# Transmission through a modified bond in an atomic chain

## Setup

I take two identical semi-infinite harmonic chains with mass $m$, spring $k$ and spacing $a$. The left one ends at atom 0 and the right one starts at atom 1. A spring $bk$ with $b>0$ joins them. With time factor $e^{-i\omega t}$, phase per atom $\theta=qa$, $0<\theta<\pi$, and $z=e^{i\theta}$, I write

$$u_n=z^n+r z^{-n}\ (n\le 0),\qquad u_n=t\,z^{n-1}\ (n\ge 1).$$

Continuing each wave one site past the junction and subtracting the interior equation of motion from that of the end atom gives

$$(z-1)+r(z^{-1}-1)=b(t-1-r),\qquad t(1-z^{-1})=b(t-1-r).$$

Equating the left sides gives $r=z-t$, hence

$$t=\frac{b(1+z)}{2b-1+z^{-1}},\qquad r=\frac{(1-b)(1-z)}{2b-1+z^{-1}}.$$

A wave of amplitude $A$ carries mean power $\tfrac12 k\omega|A|^2\sin\theta$. The chains are identical, so the transmitted fraction of the power is $T=|t|^2$.

My germanium-like model has $m$ = 72.63 amu, $b$ = 0.5 and an assumed $k$ = 6 eV/Å². Its band edge, $\hbar\omega_{\max}=2\hbar\sqrt{k/m}$, lies at 37.2 meV. I work at $\hbar\omega$ = 36 meV, where $x=m\omega^2/(4k)$ = 0.938.

## Wrong attempt

**This attempt is wrong.** I take the sound speed $c=a\sqrt{k/m}$ and write

$$\theta=\frac{\omega a}{c}=2\sqrt{x}.$$

For $b=1/2$ the amplitude above gives $|t|^2=(1+\cos\theta)/2$, so

$$T_{\text{wrong}}=\cos^2\sqrt{x},$$

which is 0.321 here.

## Symptom

I put the wave back into the equation of motion of an interior atom:

$$m\omega^2=2k(1-\cos\theta)\quad\Longleftrightarrow\quad x=\sin^2(\theta/2).$$

With $\theta=2\sqrt{x}$ the left side is 0.938 and the right side is 0.679. My incident wave does not solve the chain even far from the junction.

Energy balance did not warn me: the expressions for $r$ and $t$ satisfy $|r|^2+|t|^2=1$ for every real $\theta$ in the interval, including a wrong one.

## Faulty line

The fault is $\theta=2\sqrt{x}$. The interior equation requires

$$\theta=2\arcsin\sqrt{x}=2\sqrt{x}+\tfrac13x^{3/2}+\dots,$$

so I had kept the leading long-wave term and used it near the band edge.

## Mended derivation

For $0<x<1$ the lattice dispersion gives $\cos\theta=1-2x$. Then

$$|1+z|^2=2(1+\cos\theta)=4(1-x),$$

$$|2b-1+z^{-1}|^2=(2b-1)^2+1+2(2b-1)(1-2x)=4\left[b^2+(1-2b)x\right].$$

Therefore

$$\boxed{T=\frac{b^2(1-x)}{b^2+(1-2b)x}}$$

For $b=1$ this gives $T=1$, as an unmodified chain must. For $b=1/2$ it reduces to $T=1-x$.

## Size of the error

At 36 meV the model transmits $T$ = 0.0618, while the wrong attempt gave 0.321, too large by a factor of 5.20.

The plot below shows both results against $\hbar\omega$ for the same model, with $b$ = 0.5, $m$ = 72.63 amu and $k$ = 6 eV/Å² held fixed. They agree at low energy and separate towards the band edge, where the correct $T$ falls to zero while the wrong one stays near 0.29.

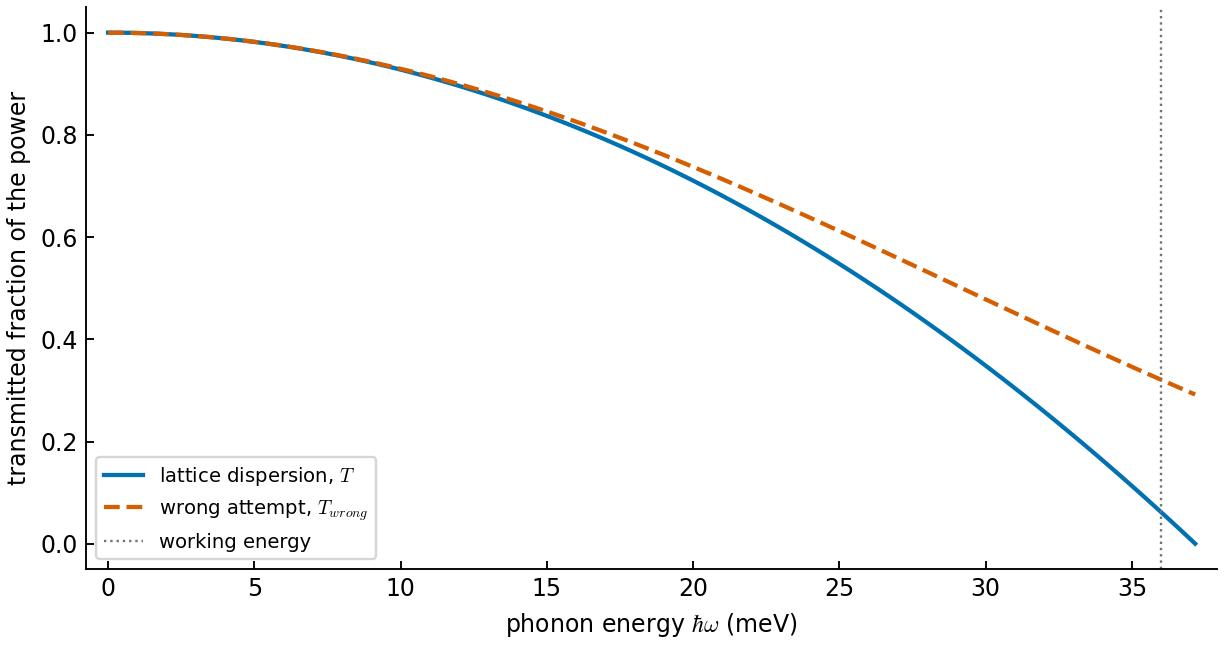

For heat flow in the classical limit, $k_BT_{\text{bath}}\gg\hbar\omega_{\max}$, the Landauer conductance is

$$G=\frac{k_B}{2\pi}\int_0^{\omega_{\max}}T\,d\omega.$$

With $s=\omega/\omega_{\max}=\sqrt{x}$, the correct integral is $\int_0^1(1-s^2)\,ds=2/3$. The wrong one is $\int_0^1\cos^2 s\,ds=\tfrac12+\tfrac14\sin 2$. The slip therefore raises the model's conductance by 9.10 %.